# Three-halves order of thermal ortho-para hydrogen conversion

Hydrogen atoms convert para-H2 into ortho-H2 by exchange, and each exchange returns an atom. If the atoms are in dissociation equilibrium with the molecules, their concentration varies as the square root of $[\mathrm{H_2}]$. The conversion rate then varies as $[\mathrm{H_2}]^{3/2}$ at fixed composition, although the para fraction of a given sample relaxes exponentially in time. This page derives both statements and the temperature dependence that goes with them.

## Premises and conventions

Brackets denote number densities, and $[\mathrm{H_2}]$ is the sum over both forms. The para fraction is $x=[p]/[\mathrm{H_2}]$, so the ortho fraction is $1-x$. Energies are molar. The premises are:

1. The gas is ideal and is held at constant volume and temperature.
2. From $t=0$ on, and for every composition $x$, the atoms satisfy
$$[\mathrm H]^2=K[\mathrm{H_2}],\qquad [\mathrm H]\ll[\mathrm{H_2}].$$
Here $K$ depends on temperature and has the unit of a number density.
3. The composition changes through the exchange
$$\mathrm H+p\text{-}\mathrm{H_2}\;\rightleftharpoons\;o\text{-}\mathrm{H_2}+\mathrm H,$$
with rate coefficient $k_{po}$ forward and $k_{op}$ backward. Conversion at walls, and the direct effect of dissociation and recombination on $x$, are left out.
4. Within each form the rotational levels are thermally populated, so $k_{po}$ and $k_{op}$ depend on temperature alone.
5. The molecule is a rigid rotor in its electronic and vibrational ground state, with level energies $R\theta J(J+1)$. Para-H2 has even $J$ and nuclear-spin weight 1; ortho-H2 has odd $J$ and nuclear-spin weight 3.

## Step 1: the atom concentration is constant

Conservation of hydrogen nuclei in the closed volume requires $2[\mathrm{H_2}]+[\mathrm H]$ to be constant. With premise 2 this sum is

$$2[\mathrm{H_2}]+\sqrt{K[\mathrm{H_2}]},$$

which increases steadily with $[\mathrm{H_2}]$. A constant sum therefore fixes $[\mathrm{H_2}]$, and with it

$$[\mathrm H]=K^{1/2}[\mathrm{H_2}]^{1/2}.$$

Neither quantity changes while para turns into ortho.

## Step 2: the rate equation for the para fraction

The forward exchange removes para molecules and the backward exchange forms them:

$$\frac{d[p]}{dt}=-k_{po}[\mathrm H][p]+k_{op}[\mathrm H][o].$$

Division by the constant $[\mathrm{H_2}]$ gives

$$\frac{dx}{dt}=-[\mathrm H]\{k_{po}x-k_{op}(1-x)\}
=-[\mathrm H]\{(k_{po}+k_{op})x-k_{op}\}.$$

Define

$$k=k_{po}+k_{op},\qquad x_e=\frac{k_{op}}{k_{po}+k_{op}}.$$

Then $k_{op}=kx_e$, and the equation becomes

$$\frac{dx}{dt}=-k[\mathrm H](x-x_e).$$

The derivative vanishes at $x=x_e$, so $x_e$ is the equilibrium para fraction. The relaxation contains the sum of the two rate coefficients because the backward reaction grows as the forward reaction proceeds.

## Step 3: the time course

By step 1 the factor $k[\mathrm H]$ is constant. Call it

$$\lambda=kK^{1/2}[\mathrm{H_2}]^{1/2}.$$

Since $x_e$ is constant too, the difference $x-x_e$ obeys $d(x-x_e)/dt=-\lambda(x-x_e)$. With $x=x_0$ at $t=0$, integration gives

$$\boxed{x-x_e=(x_0-x_e)\exp\left(-kK^{1/2}[\mathrm{H_2}]^{1/2}t\right)}$$

## Step 4: the order and the half-life

The net conversion rate per volume is $v=-d[p]/dt=-[\mathrm{H_2}]\,dx/dt$. Inserting steps 1 and 2,

$$v=kK^{1/2}[\mathrm{H_2}]^{3/2}(x-x_e).$$

At fixed $x$ and temperature, $v$ is proportional to $[\mathrm{H_2}]^{3/2}$. One power comes from the number of molecules available for exchange, and the half power comes from the atoms.

Two different comparisons are involved here:

- **Within one run**, $[\mathrm{H_2}]$ and $[\mathrm H]$ are constant, and $x-x_e$ decays as in a first-order reaction.
- **Between runs at different pressures**, the constant $\lambda$ itself changes as $[\mathrm{H_2}]^{1/2}$. This adds the half power to the order.

Define the half-life as the time in which $x-x_e$ falls to half its starting value. Setting the exponential equal to 1/2 gives

$$t_{1/2}=\frac{\ln2}{kK^{1/2}[\mathrm{H_2}]^{1/2}}.$$

Because $[\mathrm H]\ll[\mathrm{H_2}]$, the ideal-gas law reads $[\mathrm{H_2}]=P/(k_BT)$. At fixed temperature, therefore,

$$t_{1/2}\propto P^{-1/2}.$$

The order $n$ at fixed composition follows from half-lives at two pressures. If $v\propto[\mathrm{H_2}]^n$, then $\lambda\propto v/[\mathrm{H_2}]\propto P^{n-1}$, and so

$$n=1-\frac{\ln(t_2/t_1)}{\ln(P_2/P_1)}.$$

## Step 5: the ratio of the rate coefficients

At equilibrium, $k_{po}[p]_e=k_{op}[o]_e$. The two forms have the same mass and the same electronic and vibrational state, so their concentrations stand in the ratio of their rotational and nuclear-spin partition functions:

$$\frac{k_{po}}{k_{op}}=\frac{q_o}{q_p}
=\frac{3\sum_{J\,\mathrm{odd}}(2J+1)e^{-yJ(J+1)}}
{\sum_{J\,\mathrm{even}}(2J+1)e^{-yJ(J+1)}},\qquad y=\frac{\theta}{T}.$$

To find the high-temperature limit, put $u=\sqrt y\,(J+\tfrac12)$. Then $yJ(J+1)=u^2-y/4$ and $2J+1=2u/\sqrt y$. Within either sum $J$ advances by 2, so $u$ advances by $\Delta u=2\sqrt y$. Each sum, without its spin weight, satisfies

$$y\sum(2J+1)e^{-yJ(J+1)}=e^{y/4}\sum u\,e^{-u^2}\Delta u.$$

The function $ue^{-u^2}$ rises to one maximum, then falls, and is integrable. As $y\to0$ the right side therefore tends to

$$\int_0^\infty u\,e^{-u^2}\,du=\frac12.$$

Both sums approach $T/(2\theta)$, and the spin weights remain:

$$\frac{k_{po}}{k_{op}}\to3,\qquad x_e\to\frac14,\qquad k\to\frac43k_{po}.$$

The combined partition function approaches $q_p+q_o\to(1+3)T/(2\theta)=2T/\theta$, which is needed next.

## Step 6: the dissociation constant

Let $D$ be the molar energy needed to take the molecule from $J=0$ to two separated ground-state atoms. Let $m$ be the atomic mass and

$$\Lambda=\frac{h}{\sqrt{2\pi mk_BT}}$$

the thermal wavelength of an atom. An atom has two electron-spin and two nuclear-spin states, whose splitting is left out, so its partition function per volume is $4/\Lambda^3$. The molecule has mass $2m$, which multiplies the translational factor by $2^{3/2}$. Its partition function per volume in the high-temperature limit is $(2^{3/2}/\Lambda^3)(2T/\theta)$. Hence

$$K=\frac{(4/\Lambda^3)^2}{(2^{3/2}/\Lambda^3)(2T/\theta)}e^{-D/RT}
=2\sqrt2\,\frac{\theta}{T}\,\frac{1}{\Lambda^3}\,e^{-D/RT}.$$

Since $\Lambda^{-3}\propto T^{3/2}$, the temperature dependence is $K\propto T^{1/2}e^{-D/RT}$.

## Step 7: the apparent activation energy

Let $k_{po}=A e^{-E/RT}$ with constant $A$ and $E$. In the high-temperature limit $k=\tfrac43k_{po}$ has the same activation energy. The coefficient of the three-halves-order rate law is $kK^{1/2}$, and its apparent activation energy is

$$E_{\mathrm{app}}=RT^2\frac{d\ln(kK^{1/2})}{dT}.$$

The exponential in $k$ contributes $E$. The exponential in $K^{1/2}$ contributes $D/2$, and the factor $T^{1/4}$ in $K^{1/2}$ contributes $RT/4$. Thus

$$E_{\mathrm{app}}=E+\frac D2+\frac{RT}{4}.$$

If $1/t_{1/2}$ is followed at constant pressure instead, $[\mathrm{H_2}]^{1/2}=(P/k_BT)^{1/2}$ adds a factor $T^{-1/2}$, which contributes $-RT/2$:

$$E_{\mathrm{app},P}=E+\frac D2-\frac{RT}{4}.$$

Both expressions lie within $RT/4$ of $E+D/2$. The half in front of $D$ has the same origin as the half power of the pressure: the rate contains $[\mathrm H]$, while the equilibrium condition contains $[\mathrm H]^2$.

## Numerical illustration

Take initially pure para-H2, $x_0=1$, at 923 K and at pressures of 50 and 400 torr. The atomic mass is 1.008 amu. The molecular and kinetic parameters are assumed round values of a model:

- $\theta$ = 90 K (assumed)
- $D$ = 430 kJ/mol (assumed)
- $A$ = 5 × 10⁻¹¹ cm³/s (assumed)
- $E$ = 30 kJ/mol (assumed)

The results below are therefore those of the model.

**Check of the high-temperature limit.** Direct summation over the levels gives a ratio $k_{po}/k_{op}$ that agrees with 3 to better than one part in a million. The summed $q_p+q_o$ exceeds $2T/\theta$ by 3.3 percent. Because $t_{1/2}\propto K^{-1/2}\propto(q_p+q_o)^{1/2}$, using the direct sum would lengthen the half-lives below by 1.6 percent.

**Coefficients.** Step 6 gives $K$ = 0.681 cm⁻³. The Arrhenius expression gives $k_{po}$ = 1.00 × 10⁻¹² cm³/s, and hence $k$ = 1.34 × 10⁻¹² cm³/s.

**Relaxation.** The last column is the para fraction after 600 s.

| $P$ / torr | $[\mathrm{H_2}]$ / cm⁻³ | $[\mathrm H]$ / cm⁻³ | $t_{1/2}$ / s | $x$ |
|---|---|---|---|---|
| 50 | 5.23 × 10¹⁷ | 5.97 × 10⁸ | 868 | 0.715 |
| 400 | 4.18 × 10¹⁸ | 1.69 × 10⁹ | 307 | 0.444 |

The ratio $[\mathrm H]/[\mathrm{H_2}]=(K/[\mathrm{H_2}])^{1/2}$ is larger at the lower pressure, where it is 1.1 × 10⁻⁹. This agrees with the premise $[\mathrm H]\ll[\mathrm{H_2}]$.

At each half-life the para fraction has fallen from 1 to 5/8, halfway to 1/4. The pressure ratio is 8 and the half-lives differ by a factor of 2.83, its square root. Inserted into the formula of step 4, they return $n=3/2$.

How does the pressure change the course of the conversion? The para fraction of initially pure para-H2 is plotted against time at 923 K for the two pressures of the table. Both curves fall toward the same equilibrium value 1/4, but the one for 400 torr crosses the halfway line at 307 s and the one for 50 torr only at 868 s.

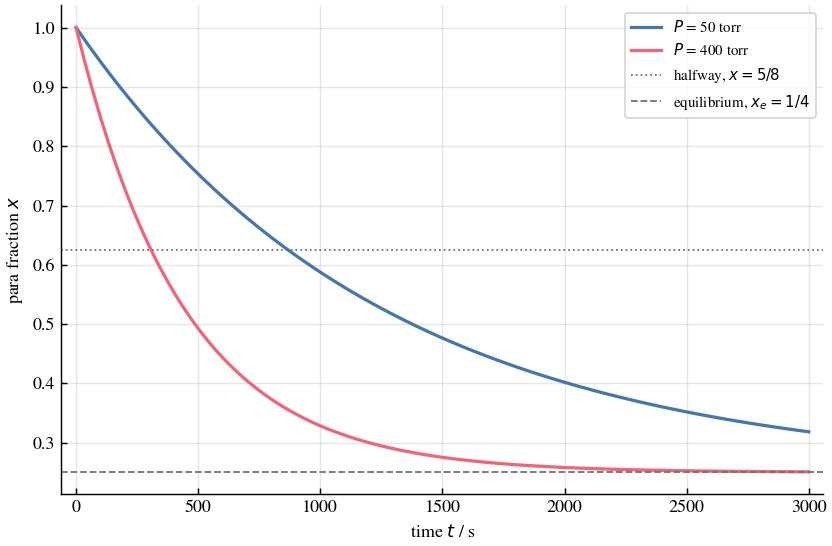

**Activation energy.** The model gives $E+D/2$ = 245.0 kJ/mol, $E_{\mathrm{app}}$ = 246.9 kJ/mol and $E_{\mathrm{app},P}$ = 243.1 kJ/mol. The term $RT/4$ is less than one hundredth of $E+D/2$, so both apparent energies are close to $E+D/2$.